# Residual step after drying of a spin-coated adhesive

**Conventions.** Heights are measured upward from the wafer floor between the lines.

- $d$: height of a line with vertical sidewalls and a flat top.
- $H$: height of the wet surface when flow stops.
- $\phi$: volume fraction of solids in the film when flow stops, the same everywhere, with $0<\phi<1$.
- $\sigma$: surface step after drying, the surface height above a line minus that above the floor.

**Premises.** Volumes of solids and solvent add. Drying removes all solvent and leaves no pores. After flow stops, each vertical column keeps its solids and its base area, so it shrinks vertically. Lines and gaps are wide: heights are read on their flat parts, where the column premise is applied.

## Problem 1. One drying column

A column has wet thickness $h$ and solids fraction $\phi$ when flow stops. Find its thickness at a later solids fraction $q$, its dry thickness, and the thickness lost.

**Solution.** The solids volume per unit base area is $\phi h$ and stays constant. At solids fraction $q$ the thickness $t(q)$ therefore obeys

$$q\,t(q)=\phi h\quad\Rightarrow\quad t(q)=\frac{\phi h}{q}.$$

Drying ends at $q=1$:

$$t(1)=\phi h .$$

The loss is $(1-\phi)h$. It follows equally from summing the losses along the way:

$$\int_\phi^1\frac{\phi h}{q^2}\,dq=\phi h\left(\frac1\phi-1\right)=(1-\phi)h .$$

The loss is proportional to the wet thickness. A thick column sinks further than a thin one.

## Problem 2. Level wet film over a step

The wet surface is level at $H\ge d$ when flow stops. Find the dry surface step and its dependence on $H$.

**Solution.** The wet thickness is $H$ above the floor and $H-d$ above a line. By Problem 1 the dry surface heights are

$$z_\text{floor}=\phi H,\qquad z_\text{line}=d+\phi(H-d).$$

Subtract:

$$\boxed{\sigma=z_\text{line}-z_\text{floor}=d(1-\phi)}$$

$H$ cancels. Extra wet film raises both surfaces by the same amount, $\phi$ times the extra thickness. The difference in wet thickness between the two columns is $d$ at any $H\ge d$, and the step is the difference of their losses.

The degree of planarization, defined as $1-\sigma/d$, equals $\phi$.

The condition $H\ge d$ matters. If the wet film is level at $H<d$ in the gaps and the line tops are bare, the step is $d-\phi H$. This depends on $H$ and is larger than $d(1-\phi)$.

The dry step $\sigma/d$ is plotted against the wet level $H/d$, with the solids fraction $\phi$ held fixed along each curve. It falls linearly while the line tops are bare and stays at $1-\phi$ once the wet film covers them. Beyond $H=d$ only a larger $\phi$ gives a smaller step.

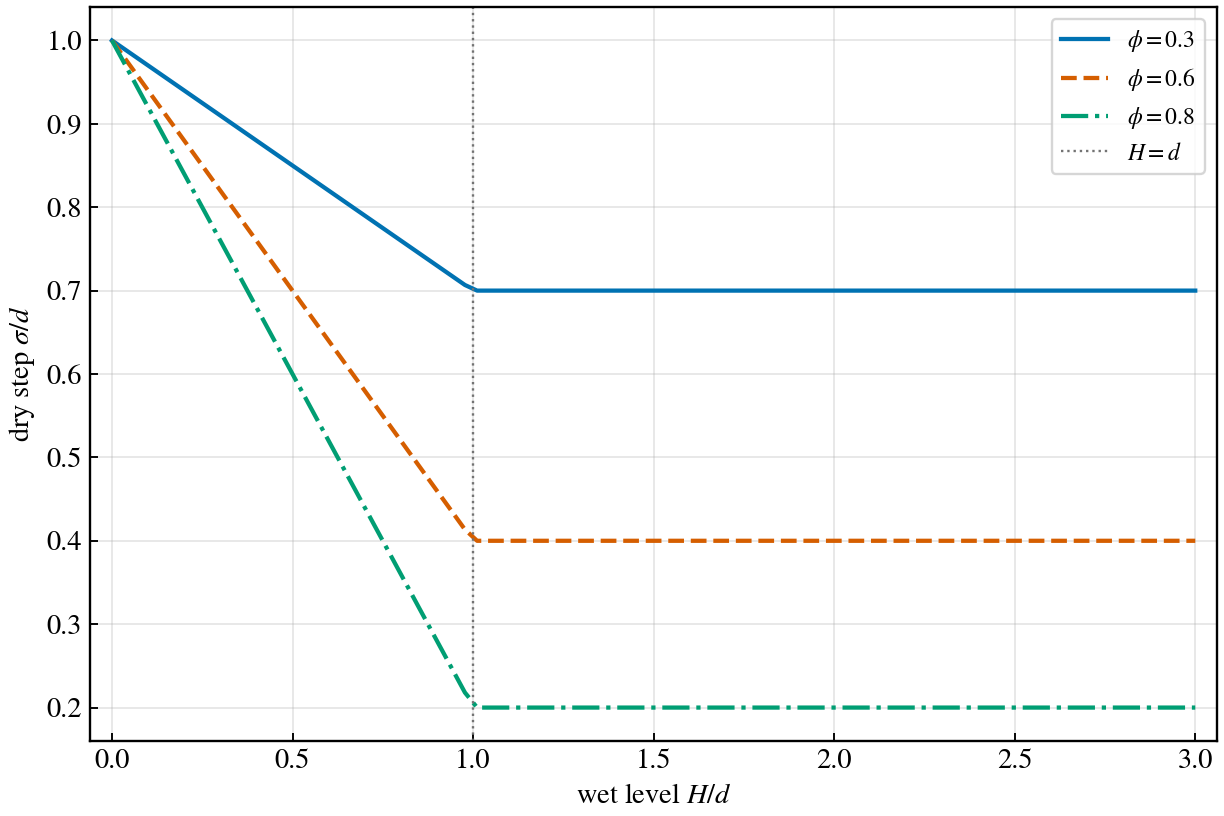

## Problem 3. Wet surface not yet level

When flow stops, the wet surface above the line still stands higher than that above the floor by $s_0$, with $0\le s_0\le d$. Find $\sigma$.

**Solution.** Let the wet thickness be $h_f$ above the floor and $h_l$ above the line. The wet step is

$$s_0=d+h_l-h_f\quad\Rightarrow\quad h_l-h_f=s_0-d .$$

After drying,

$$\sigma=d+\phi(h_l-h_f)=(1-\phi)d+\phi s_0 .$$

Two limits check the formula:

- Level film, $s_0=0$: $\sigma=(1-\phi)d$, as in Problem 2.
- Conformal film, $s_0=d$: $\sigma=d$. Equal columns shrink equally, so the step survives in full.

An unlevelled wet step $s_0$ thus adds $\phi s_0$ to the dry step.

## Problem 4. Flow that fades instead of stopping

Let the film dry from solids fraction $\phi_0$, where it is level, to 1. Both columns share the same solids fraction $q$ at every moment. Levelling flow lowers the surface step $s$ by $\Lambda(q)\,s\,dq/q$ while the fraction rises by $dq$. Find the dry step. Then take

$$\Lambda(q)=\left(\frac{\phi_c}{q}\right)^m,\qquad \phi_0<\phi_c<1,$$

and recover the sudden stop.

**Solution.** Without flow, Problem 1 gives $dh=-h\,dq/q$ for each column. The step $s=d+h_l-h_f$ then changes by

$$ds=-(h_l-h_f)\frac{dq}{q}=(d-s)\frac{dq}{q}.$$

Add the levelling term:

$$q\frac{ds}{dq}=d-s-\Lambda s .$$

With $Y=qs$ this becomes

$$\frac{dY}{dq}=d-\frac{\Lambda(q)}{q}Y,\qquad Y(\phi_0)=0 .$$

The integrating factor gives, at $q=1$ where $Y=\sigma$,

$$\sigma=d\int_{\phi_0}^1K(q)\,dq,\qquad K(q)=\exp\left[-\int_q^1\Lambda(r)\frac{dr}{r}\right].$$

The step is still proportional to $d$ and independent of the film thickness, because $\Lambda$ was taken to depend on $q$ alone. So define an effective fraction:

$$\sigma=d(1-\phi_e),\qquad \phi_e=1-\int_{\phi_0}^1K(q)\,dq .$$

For the power law,

$$K(q)=\exp\left[-\frac{(\phi_c/q)^m-\phi_c^m}{m}\right].$$

Let $m\to\infty$. For $q<\phi_c$ the exponent tends to $-\infty$ and $K\to0$. For $q>\phi_c$ it tends to 0 and $K\to1$. Since $0\le K\le1$, the limit may be taken under the integral:

$$\int_{\phi_0}^1K\,dq\to1-\phi_c,\qquad \phi_e\to\phi_c .$$

This is the sudden stop of Problem 2 with $\phi=\phi_c$.

For a finite $m$, take a model film with assumed values $\phi_0=$ 0.3, $\phi_c=$ 0.6 and $m=$ 10. The integral gives $\phi_e=$ 0.509. This is smaller than $\phi_c$, so the fading flow leaves a larger step than a sudden stop at $\phi_c$.

## Problem 5. Several coats

Each coat is dried before the next is spun on. The dried coats neither dissolve nor swell. Each wet film covers the surface below it and is level when flow stops at $\phi$. Find the step after $n$ coats and the number of coats needed to reach $\sigma\le\sigma_\text{max}$, where $0<\sigma_\text{max}<d$.

**Solution.** The second coat meets a buried step $\sigma_1=d(1-\phi)$. Problem 2 applies with $\sigma_1$ in place of $d$:

$$\sigma_2=\sigma_1(1-\phi)=d(1-\phi)^2 .$$

Repeating the step gives

$$\sigma_n=d(1-\phi)^n .$$

Take logarithms of $d(1-\phi)^n\le\sigma_\text{max}$. Dividing by $\ln(1-\phi)<0$ reverses the inequality:

$$n\ge\frac{\ln(\sigma_\text{max}/d)}{\ln(1-\phi)} .$$

The smallest whole number that satisfies this is the number of coats.

## Problem 6. Solids needed, and closure against a flat carrier

Lines cover an area fraction $f$ of the wafer.

(a) One coat must leave a dry thickness $c$ above the lines. Find the solids volume $S$ per unit wafer area.

(b) A rigid flat carrier touches the dried surface above the lines. The adhesive is then softened and flows at constant volume, with none leaving the wafer, until it fills the space under the carrier. Find how far the carrier sinks.

**Solution.** (a) From $c=\phi(H-d)$,

$$H=d+\frac c\phi .$$

The dry thickness above the floor is $\phi H=c+\phi d$. Average over the area:

$$S=fc+(1-f)(c+\phi d)=c+(1-f)\phi d .$$

(b) Let $C$ be the total dry thickness above the lines, after one coat or several, and $\sigma$ the dry step. The thickness above the floor is $C+d-\sigma$, so

$$S=fC+(1-f)(C+d-\sigma)=C+(1-f)(d-\sigma).$$

After closure the adhesive has thickness $C'$ above the lines and $C'+d$ above the floor:

$$S=C'+(1-f)d .$$

Equate the two:

$$C-C'=(1-f)\sigma .$$

The carrier sinks by the open volume per unit area. Closure before the carrier meets the lines requires $C>(1-f)\sigma$.

## Problem 7. Benzocyclobutene over copper lines

Copper lines of height 5 µm cover an area fraction 0.5 of a wafer. A benzocyclobutene adhesive is spun on from solution. It is represented by the model film above: flow stops suddenly at the assumed fraction $\phi=$ 0.6. The results are those of this model.

(a) Find the dry step for wet levels $H$ of 8, 12 and 20 µm.

(b) The step may be at most 1 µm. Which $\phi$ would achieve this in one coat, and how many coats achieve it at the assumed $\phi$?

(c) Each coat leaves 2 µm above the highest surface below it. Find the solids used by two coats, and the step if the same solids are applied in one coat.

(d) Find how far a flat carrier sinks at closure after one coat and after two.

(e) Replace the sudden stop by the fading flow of Problem 4 and repeat the count of coats.

**Solution.** (a) All three wet levels exceed $d$, so Problem 2 applies. Heights in µm:

| Wet level $H$ | Dry surface above line | Dry surface above floor | Step |
|---|---|---|---|
| 8 | 6.80 | 4.80 | 2 |
| 12 | 9.20 | 7.20 | 2 |
| 20 | 14 | 12 | 2 |

The step is $d(1-\phi)=$ 2 µm in each row.

(b) One coat meets the limit if

$$\phi\ge1-\frac{\sigma_\text{max}}d ,$$

which is 0.800. The assumed $\phi$ is smaller, so one coat fails. Problem 5 requires $n\ge$ 1.76, hence two coats. They leave 0.800 µm.

(c) The first coat covers a step $d$, the second a step $\sigma_1=d(1-\phi)$. By Problem 6(a),

$$S_1=c+(1-f)\phi d,\qquad S_2=c+(1-f)\phi\sigma_1 .$$

These are 3.50 µm and 2.60 µm of solids, as volume per unit area. Their sum is 6.10 µm.

Applied in one coat, the same sum gives a cover of

$$c=S_1+S_2-(1-f)\phi d ,$$

or 4.60 µm above the lines. The step is again 2 µm. Dividing the solids between two coats lowers the step; thickening a single coat does not.

(d) By Problem 6(b) the carrier sinks by $(1-f)\sigma$. This is 1 µm after one coat and 0.400 µm after two. In both cases the adhesive above the lines is thicker than this, so the space closes before the carrier meets the copper.

(e) Let each coat dry by the same law $\Lambda(q)$ from the same $\phi_0$. Then $\phi_e=$ 0.509 replaces $\phi$ in Problem 5. The steps are:

- one coat: 2.46 µm
- two coats: 1.21 µm
- three coats: 0.592 µm

Two coats now miss the limit of 1 µm and three meet it. The fraction that sets the step is $\phi_e$, which contains the whole fading of the flow, and not the single value $\phi_c$ at which $\Lambda=1$.